\section*{Two electrons in two equivalent orbitals: from six states to a silicon double dot}

\subsection*{Premises and notation}

Two electrons move, without a magnetic field, under the spin-free Hamiltonian
\begin{equation}
H=h(1)+h(2)+v(r_{12}),\qquad v(r)=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.
\end{equation}
Here $\varepsilon_r$ is a constant relative permittivity, and $h$ is the kinetic energy plus a real potential that is unchanged by the inversion $\mathbf r\to-\mathbf r$. Two real, orthonormal orbitals $a$ and $b$ are exchanged by the inversion and are localised on opposite sides of the centre, so that $a^2\neq b^2$. The model is the restriction of $H$ to the states that can be built from these two orbitals, and every two-electron level below is an eigenvalue of this restriction.

The one-electron integrals are $h_{ij}=\langle i|h|j\rangle$. The Coulomb energy of two real densities $f$ and $f'$ is written
\begin{equation}
(f|f')=\iint f(\mathbf r_1)\,v(r_{12})\,f'(\mathbf r_2)\,d\mathbf r_1\,d\mathbf r_2 ,
\end{equation}
so that $(ij|kl)$ is the interaction of the product $ij$ with the product $kl$. Reality and inversion symmetry leave six distinct integrals:
\begin{equation}
\begin{aligned}
h_0&=h_{aa}=h_{bb}, & h_{ab}&=h_{ba},\\
J_{aa}&=(aa|aa)=(bb|bb), & J_{ab}&=(aa|bb),\\
X&=(ab|ab), & L&=(aa|ab)=(bb|ab).
\end{aligned}
\end{equation}
We call $X$ the exchange integral and $L$ the hybrid integral.

\subsection*{Problem 1. Sort the states}

List the states of the model, classify them by spin and by parity under inversion ($g$ for even, $u$ for odd), and decide which of them can mix.

\paragraph{Solution.} Two electrons can occupy four spin orbitals in $\binom42=6$ ways. Write $|ij\rangle=i(\mathbf r_1)\,j(\mathbf r_2)$ for a spatial product. By the Pauli principle, a spatial function that is symmetric in the two electrons goes with the singlet spin function, and an antisymmetric one goes with any of the three triplet spin functions.

\begin{quote}\emph{Predict:} can a triplet state have both electrons in $a$?\end{quote}

It cannot, because $|aa\rangle$ is symmetric in the electrons. The four products combine into four orthonormal functions, whose parities follow from exchanging the letters $a$ and $b$:
\begin{equation}\label{eq:basis}
\begin{aligned}
\Phi_T&=(|ab\rangle-|ba\rangle)/\sqrt2 &&\text{triplet, } u,\\
\Phi_u&=(|aa\rangle-|bb\rangle)/\sqrt2 &&\text{ionic singlet, } u,\\
\Phi_c&=(|ab\rangle+|ba\rangle)/\sqrt2 &&\text{covalent singlet, } g,\\
\Phi_i&=(|aa\rangle+|bb\rangle)/\sqrt2 &&\text{ionic singlet, } g.
\end{aligned}
\end{equation}
Three triplet components and three singlets account for all six states. Since $H$ conserves spin and parity, $\Phi_T$ and $\Phi_u$ have no partner to mix with and are eigenfunctions of the model. The functions $\Phi_c$ and $\Phi_i$ share both labels and can mix. We name the odd singlet $1u$, and the lower and upper even singlets $1g$ and $2g$.

\subsection*{Problem 2. Build the Hamiltonian matrix}

Find the matrix of $H$ in the basis $|aa\rangle,|ab\rangle,|ba\rangle,|bb\rangle$.

\paragraph{Solution.} Each one-electron operator acts on one factor of a product and leaves an overlap, $0$ or $1$, from the other factor. Hence
\begin{equation}
\langle ij|H|kl\rangle=h_{ik}\delta_{jl}+\delta_{ik}h_{jl}+(ik|jl).
\end{equation}
The diagonal elements are $2h_0+J_{aa}$ when the electrons share an orbital and $2h_0+J_{ab}$ when they do not.

\begin{quote}\emph{Predict:} is the element that moves one electron from $b$ to $a$ simply $h_{ab}$?\end{quote}

It has a second term, because the product $ab$ of the moving electron interacts with the density of the electron that stays:
\begin{equation}\label{eq:t}
\langle aa|H|ab\rangle=h_{ab}+(aa|ab)=h_{ab}+L\equiv t .
\end{equation}
By symmetry every element that changes the orbital of one electron equals this hopping integral $t$. When both electrons change orbital, the one-electron terms vanish. The transfer of a pair gives $\langle aa|H|bb\rangle=(ab|ab)=X$, and the interchange of the electrons gives $\langle ab|H|ba\rangle=(ab|ba)=X$. Collecting the elements,
\begin{equation}\label{eq:matrix}
H=2h_0\,\mathbf 1+
\begin{pmatrix}
J_{aa}&t&t&X\\
t&J_{ab}&X&t\\
t&X&J_{ab}&t\\
X&t&t&J_{aa}
\end{pmatrix}.
\end{equation}

\subsection*{Problem 3. Use the symmetry}

Transform Eq.~\eqref{eq:matrix} to the functions of Eq.~\eqref{eq:basis}, and measure all energies from the triplet.

\paragraph{Solution.} The function $\Phi_T$ is the column $(0,1,-1,0)/\sqrt2$, and $\Phi_u$ is $(1,0,0,-1)/\sqrt2$. When the matrix acts on either column, the terms in $t$ cancel in pairs, which leaves
\begin{equation}
H\Phi_T=(2h_0+J_{ab}-X)\Phi_T,\qquad H\Phi_u=(2h_0+J_{aa}-X)\Phi_u .
\end{equation}

\begin{quote}\emph{Predict:} is the coupling between $\Phi_c$ and $\Phi_i$ equal to $t$, $\sqrt2\,t$ or $2t$?\end{quote}

Each of the two covalent products couples to each of the two ionic products. These four elements $t$ are multiplied by $1/2$ from the normalisation, so the coupling is $2t$:
\begin{equation}
\begin{aligned}
H\Phi_c&=(2h_0+J_{ab}+X)\Phi_c+2t\,\Phi_i,\\
H\Phi_i&=2t\,\Phi_c+(2h_0+J_{aa}+X)\Phi_i .
\end{aligned}
\end{equation}
Now subtract the triplet energy $2h_0+J_{ab}-X$ and define
\begin{equation}
U=J_{aa}-J_{ab}.
\end{equation}
The odd singlet lies at $U$, because it carries the same term $-X$ as the triplet. The even singlets, in the order $\Phi_c,\Phi_i$, are governed by
\begin{equation}\label{eq:block}
M=\begin{pmatrix}2X&2t\\2t&U+2X\end{pmatrix}.
\end{equation}
The six integrals therefore enter the level spacings through three combinations: $U$, $X$ and $t$.

\subsection*{Problem 4. Find the spectrum}

Diagonalise $M$ and list the levels. Then express $U$, $X$ and $t^2$ through the levels.

\paragraph{Solution.}
\begin{quote}\emph{Predict:} will $X$ appear under the square root in the eigenvalues?\end{quote}

It will not, because $2X$ stands in both diagonal elements and shifts both eigenvalues equally. With $\lambda=E-2X$ the secular equation is
\begin{equation}\label{eq:secular}
\lambda(\lambda-U)-4t^2=0,
\end{equation}
with the roots $\lambda=[U\pm\sqrt{U^2+16t^2}]/2$. Relative to the triplet, the three singlets lie at
\begin{equation}\label{eq:spectrum}
\boxed{\begin{aligned}
E(1g)&=2X+\tfrac12\left[U-\sqrt{U^2+16t^2}\right],\\
E(1u)&=U,\\
E(2g)&=2X+\tfrac12\left[U+\sqrt{U^2+16t^2}\right].
\end{aligned}}
\end{equation}
No expansion was made, so Eq.~\eqref{eq:spectrum} holds for any ratio of $t$ to $U$ under the stated premises. If the interaction is switched off, then $U=X=L=0$ and the singlets lie at $-2|h_{ab}|$, $0$ and $2|h_{ab}|$. These are the H\"uckel energies for two, one and no electrons in the bonding orbital.

The sum and the difference of the two even levels invert the result:
\begin{equation}
\begin{aligned}
U&=E(1u),\qquad 4X=E(1g)+E(2g)-E(1u),\\
16t^2&=[E(2g)-E(1g)]^2-E(1u)^2 .
\end{aligned}
\end{equation}
The three spacings thus fix $U$, $X$ and $|t|$, and leave the sign of $t$ open.

\subsection*{Problem 5. Decide the spin of the ground state}

Determine the signs of $U$ and $X$. Find the condition for a singlet ground state, and the singlet--triplet gap for small $|t|/U$.

\paragraph{Solution.} The Fourier transform $\tilde v(k)$ of the Coulomb interaction is positive: it is proportional to $1/k^2$ in space and to $1/k$ in a plane. By the convolution theorem, $(f|f)$ is an integral of $\tilde v\,|\tilde f|^2$ with a positive prefactor, so it is positive for any nonzero real $f$. Therefore
\begin{equation}\label{eq:signs}
X=(ab|ab)\ge0,\qquad U=\tfrac12\,(a^2-b^2|a^2-b^2)>0 .
\end{equation}
Define
\begin{equation}
D=\sqrt{U^2+16t^2},\qquad \kappa=\tfrac12(D-U)\ge0 .
\end{equation}
Then $E(2g)=U+2X+\kappa\ge E(1u)>0$, so the ground state is either the triplet or $1g$.

\begin{quote}\emph{Predict:} which of the two is lower at $t=0$, and which way does hopping push the balance?\end{quote}

Define the gap as the triplet energy minus the energy of $1g$, so that a positive gap means a singlet ground state:
\begin{equation}\label{eq:gap}
\Delta=-E(1g)=\kappa-2X .
\end{equation}
At $t=0$ we have $\kappa=0$, and the triplet lies $2X$ below the singlet. Hopping lowers the singlet by $\kappa$, called the kinetic exchange, and leaves the triplet where it is. With spins in units of $\hbar$, the operator $\Delta\,(\mathbf s_1\cdot\mathbf s_2-\tfrac14)$ reproduces both levels, since $\mathbf s_1\cdot\mathbf s_2$ is $1/4$ in a triplet and $-3/4$ in a singlet.

Putting $\lambda=-\kappa$ in Eq.~\eqref{eq:secular} gives $\kappa(\kappa+U)=4t^2$, and hence
\begin{equation}
\Delta\,(\kappa+U+2X)=4t^2-2X(U+2X).
\end{equation}
The bracket on the left is positive. The singlet is therefore below the triplet if and only if
\begin{equation}\label{eq:criterion}
2t^2>X(U+2X).
\end{equation}
The same relation, divided by $U$, reads $\kappa=4t^2/U-\kappa^2/U$. It shows that $\kappa\le4t^2/U$, so that
\begin{equation}\label{eq:weak}
\Delta=\frac{4t^2}{U}-2X-\frac{\kappa^2}{U},\qquad 0\le\frac{\kappa^2}{U}\le\frac{16t^4}{U^3}.
\end{equation}
The second-order gap $4t^2/U-2X$ is thus an upper bound on $\Delta$, with an error of at most $16t^4/U^3$.

\subsection*{Problem 6. Measure the diradical character}

Find the ionic weight of the state $1g$, the populations of $a$ and $b$, and the natural occupation numbers.

\paragraph{Solution.} Write the state as $\cos\theta\,\Phi_c+\sin\theta\,\Phi_i$. By Eq.~\eqref{eq:block} its energy is $2X+U/2-(U/2)\cos2\theta+2t\sin2\theta$, which takes its minimum $E(1g)$ at
\begin{equation}
\cos2\theta=\frac UD,\qquad \sin2\theta=-\frac{4t}{D}.
\end{equation}
The ionic weight, the probability that both electrons occupy the same localised orbital, is
\begin{equation}\label{eq:w}
w=\sin^2\theta=\tfrac12\left(1-\frac UD\right).
\end{equation}

\begin{quote}\emph{Predict:} does the ionic admixture change the mean number of electrons in $a$?\end{quote}

Write the state as $\sum c_{ij}|ij\rangle$, with $c_{aa}=c_{bb}=\sin\theta/\sqrt2$ and $c_{ab}=c_{ba}=\cos\theta/\sqrt2$. The spin-summed one-electron density matrix is
\begin{equation}
\gamma=2cc^{\mathsf T}=\begin{pmatrix}1&\sin2\theta\\ \sin2\theta&1\end{pmatrix}.
\end{equation}
Each orbital holds one electron on average for any $\theta$, and the admixture appears in the off-diagonal element, the bond order. The eigenvectors of $\gamma$ are the natural orbitals $(a\pm b)/\sqrt2$. The larger and the smaller occupation are
\begin{equation}\label{eq:n}
n_{>}=1+\frac{4|t|}{D},\qquad n_{<}=1-\frac{4|t|}{D}.
\end{equation}
We take $n_<$ as the measure of diradical character. At $t=0$ the state is a pure diradical, with $n_<=1$ and $w=0$. As $|t|/U\to\infty$ it becomes a closed shell, with $n_<\to0$ and $w\to1/2$.

\subsection*{Problem 7. Construct the orbitals of a double dot}

Model a double quantum dot by electrons confined to a plane in a single conduction valley, with an assumed isotropic effective mass $m^*$ and the assumed potential
\begin{equation}
V(x,y)=\frac{m^*\omega^2}{2}\left[\frac{(x^2-d^2)^2}{4d^2}+y^2\right].
\end{equation}
Build $a$ and $b$ from the oscillator ground states of the two wells, and find $h_{ab}$.

\paragraph{Solution.} The minima lie at $x=\pm d$, $y=0$, with curvature $m^*\omega^2$ in both directions. With $\ell=\sqrt{\hbar/m^*\omega}$ and $\delta=d/\ell$, the oscillator ground states are
\begin{equation}
\varphi_{1,2}=\frac{1}{\sqrt\pi\,\ell}\exp\left[-\frac{(x\mp d)^2+y^2}{2\ell^2}\right].
\end{equation}
Let $\rho_1=\varphi_1^2$ and $\rho_2=\varphi_2^2$, and let $\rho_0$ be the same normalised cloud centred at the origin. Adding the exponents gives
\begin{equation}
\varphi_1\varphi_2=S\rho_0,\qquad S=\langle\varphi_1|\varphi_2\rangle=e^{-\delta^2}.
\end{equation}

\begin{quote}\emph{Predict:} may $\varphi_1$ and $\varphi_2$ serve as $a$ and $b$ in Eq.~\eqref{eq:spectrum}?\end{quote}

They may not, because Problem 2 used orthogonality and $S\neq0$. The even and odd combinations are orthogonal by parity, and their sum and difference meet all the premises:
\begin{equation}\label{eq:orbitals}
\psi_{g,u}=\frac{\varphi_1\pm\varphi_2}{\sqrt{2(1\pm S)}},\qquad
a=\frac{\psi_g+\psi_u}{\sqrt2},\qquad b=\frac{\psi_g-\psi_u}{\sqrt2}.
\end{equation}
In terms of the integrals $h_{11}$ and $h_{12}$ over $\varphi_1$ and $\varphi_2$,
\begin{equation}
h_{ab}=\frac12\left[\frac{h_{11}+h_{12}}{1+S}-\frac{h_{11}-h_{12}}{1-S}\right]=\frac{h_{12}-Sh_{11}}{1-S^2}.
\end{equation}
The function $\varphi_1$ has energy $\hbar\omega$ in the parabola centred at $x=d$. Thus $h\varphi_1=(\hbar\omega+W)\varphi_1$, where $W$ is the difference between $V$ and that parabola. With $\xi=x/\ell$,
\begin{equation}
W=\frac{\hbar\omega}{2}\left[\frac{(\xi^2-\delta^2)^2}{4\delta^2}-(\xi-\delta)^2\right].
\end{equation}
It follows that $h_{11}=\hbar\omega+\langle W\rangle_1$ and $h_{12}=S(\hbar\omega+\langle W\rangle_0)$, with averages taken over $\rho_1$ and $\rho_0$. In these clouds $\xi$ has the mean $\delta$ and $0$ respectively, the second central moment $1/2$ and the fourth central moment $3/4$. The averages are
\begin{equation}
\langle W\rangle_1=\frac{3\hbar\omega}{32\delta^2},\qquad
\langle W\rangle_0=\frac{3\hbar\omega}{32\delta^2}-\frac38\hbar\omega(1+\delta^2),
\end{equation}
and therefore
\begin{equation}\label{eq:hab}
h_{ab}=-\frac38\,\hbar\omega\,\frac{S(1+\delta^2)}{1-S^2}.
\end{equation}

\subsection*{Problem 8. Evaluate the Coulomb integrals}

Find $U$, $X$ and $L$ for the orbitals of Eq.~\eqref{eq:orbitals}.

\paragraph{Solution.} Every product of these orbitals is a combination of $\rho_0$, $\rho_1$ and $\rho_2$, so we need the energy $C(R)$ of two such clouds whose centres are a distance $R$ apart. The relative position $\mathbf r$ of the two electrons has the Gaussian distribution $\exp(-|\mathbf r-\mathbf R|^2/2\ell^2)/(2\pi\ell^2)$. In polar coordinates the factor $r$ of the area element cancels the $1/r$ of the interaction. Joining opposite directions lets $r$ run over the whole line and the angle $\phi$ from $0$ to $\pi$. The Gaussian integral over $r$ then leaves
\begin{equation}
C(R)=\frac{C_0}{\pi}\int_0^\pi e^{-R^2\sin^2\phi/2\ell^2}\,d\phi
=C_0\,e^{-z}I_0(z),\qquad z=\frac{R^2}{4\ell^2},
\end{equation}
where $I_0$ is the modified Bessel function and
\begin{equation}
C_0=\sqrt{\frac\pi2}\,\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\ell}.
\end{equation}
Put $C_1=C(d)$, $C_2=C(2d)$ and $\sigma=\rho_1+\rho_2$. Then $(\sigma|\sigma)=2C_0+2C_2$, $(\sigma|\rho_0)=2C_1$ and $(\rho_0|\rho_0)=C_0$. Multiplying out Eq.~\eqref{eq:orbitals} gives
\begin{equation}
a^2-b^2=\frac{\rho_1-\rho_2}{\sqrt{1-S^2}},\quad
a^2+b^2=\frac{\sigma-2S^2\rho_0}{1-S^2},\quad
ab=\frac{S(2\rho_0-\sigma)}{2(1-S^2)}.
\end{equation}

\begin{quote}\emph{Predict:} which overall power of $S$ does each of $U$, $L$ and $X$ carry?\end{quote}

The product $ab$ is absent from $U$, occurs once in $L$ and occurs twice in $X$, so the powers are $0$, $1$ and $2$. Using Eq.~\eqref{eq:signs} and $L=\tfrac12(a^2+b^2|ab)$, we obtain
\begin{equation}\label{eq:coulomb}
\begin{aligned}
U&=\frac{C_0-C_2}{1-S^2},\\
L&=\frac{S\,[2(1+S^2)C_1-(1+2S^2)C_0-C_2]}{2(1-S^2)^2},\\
X&=\frac{S^2\,(3C_0-4C_1+C_2)}{2(1-S^2)^2}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:hab}, $t=h_{ab}+L$ carries one factor $S$. Both sides of the criterion \eqref{eq:criterion} therefore carry $S^2$, and this common factor drops out of the competition between singlet and triplet.

\subsection*{Problem 9. Apply the result to a silicon double dot}

Take for $\varepsilon_r$ the static dielectric constant of silicon, $11.7$ (compiled value, Ioffe Institute). Assume $m^*=0.2\,m_e$ and $\hbar\omega=10$~meV; the results rest on these assumed parameters and are those of the model. For $d=12$~nm, find the spectrum, the spin of the ground state and its diradical character. Then compare the gaps for $d=10$~nm and $d=15$~nm.

\paragraph{Solution.} The oscillator length is $\ell=6.17$~nm, so $\delta=1.94$ and $S=0.0228$. The cloud energies are $C_0=25.0$~meV, $C_1=12.0$~meV and $C_2=5.34$~meV. Equations \eqref{eq:hab} and \eqref{eq:coulomb} give $h_{ab}=-0.409$~meV and $L=-0.0723$~meV, so the hybrid integral increases the magnitude of the hopping. The three parameters of the spectrum are
\begin{equation}
U=19.7\ \text{meV},\qquad t=-0.482\ \text{meV},\qquad X=8.42\ \mu\text{eV}.
\end{equation}

\begin{quote}\emph{Predict:} $X$ is less than a thousandth of $U$. Does dropping it change the gap by a similarly small fraction?\end{quote}

It does not, because $2X$ competes with $\kappa$ in Eq.~\eqref{eq:gap}. Here $\kappa=47.1\ \mu$eV and $2X=16.8\ \mu$eV, so dropping $X$ would multiply the gap by $1.56$. The ratio $2t^2/[X(U+2X)]$ is $2.80$, which exceeds $1$, and the ground state is the singlet. Equation \eqref{eq:spectrum} places the singlets, relative to the triplet, at
\begin{equation}
\begin{aligned}
E(1g)&=-30.3\ \mu\text{eV},\\
E(1u)&=19.664\ \text{meV},\\
E(2g)&=19.728\ \text{meV}.
\end{aligned}
\end{equation}
The spectrum consists of two close pairs: the lower pair is split by $\kappa-2X=30.3\ \mu$eV and the upper pair by $\kappa+2X=63.9\ \mu$eV. By Eq.~\eqref{eq:weak}, the second-order formula overestimates the gap by $0.113\ \mu$eV.

Equations \eqref{eq:w} and \eqref{eq:n} give an ionic weight of $0.238$\,\% and the natural occupations $1.098$ and $0.902$. The diradical character of the ground state is thus $90.2$\,\%.

\begin{quote}\emph{Predict:} as the dots move apart, which changes by the larger factor, $U$ or $\Delta$?\end{quote}

The gap does, since $t^2$ and $X$ contain $S^2=e^{-2d^2/\ell^2}$ as an overall factor and $U$ does not. The same formulas give:
\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ (nm)&$U$ (meV)&$t$ (meV)&$\kappa$ ($\mu$eV)&$2X$ ($\mu$eV)&$\Delta$ ($\mu$eV)\\
\hline
$10$&$18.5$&$-1.09$&$255$&$127$&$128$\\
$12$&$19.7$&$-0.482$&$47.1$&$16.8$&$30.3$\\
$15$&$20.8$&$-0.0851$&$1.39$&$0.312$&$1.08$\\
\hline
\end{tabular}
\end{center}
The singlet is the ground state of the model at all three separations. From the first row to the last, the energy $U$ of the odd singlet rises by a factor of $1.12$, while the singlet--triplet gap falls by a factor of $119$.

The plot below shows $U$, $\kappa$, $2X$ and $\Delta$ against $d$ on a logarithmic energy axis, for $\hbar\omega=10$~meV, $m^*=0.2\,m_e$ and $\varepsilon_r=11.7$. While $U$ hardly changes, $\kappa$ and $2X$ fall steeply together, because $t^2$ and $X$ share the factor $S^2$. Over the range shown $\kappa$ stays above $2X$, so the singlet remains the ground state, and the gap comes closer to $\kappa$ as the dots move apart.

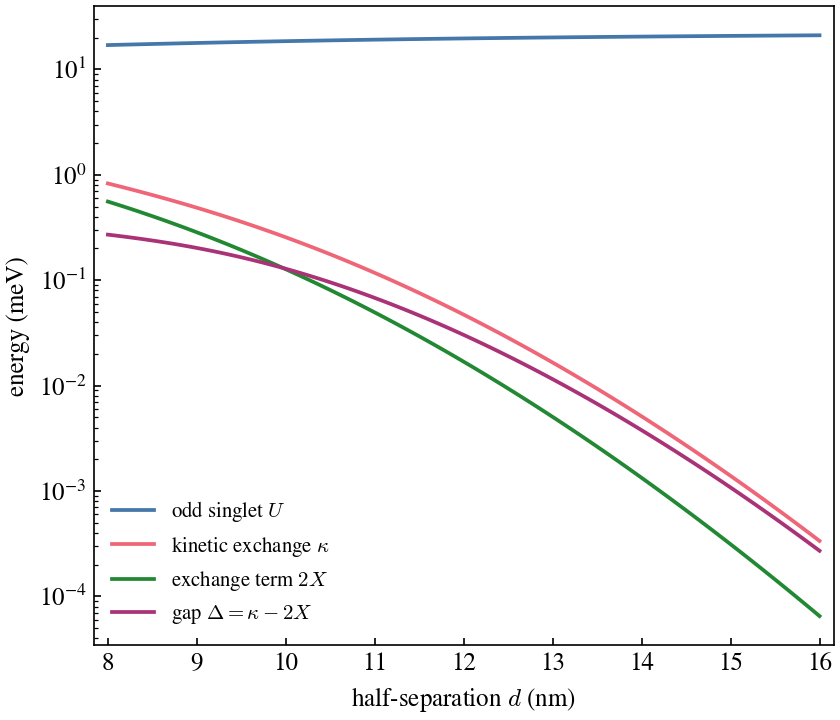

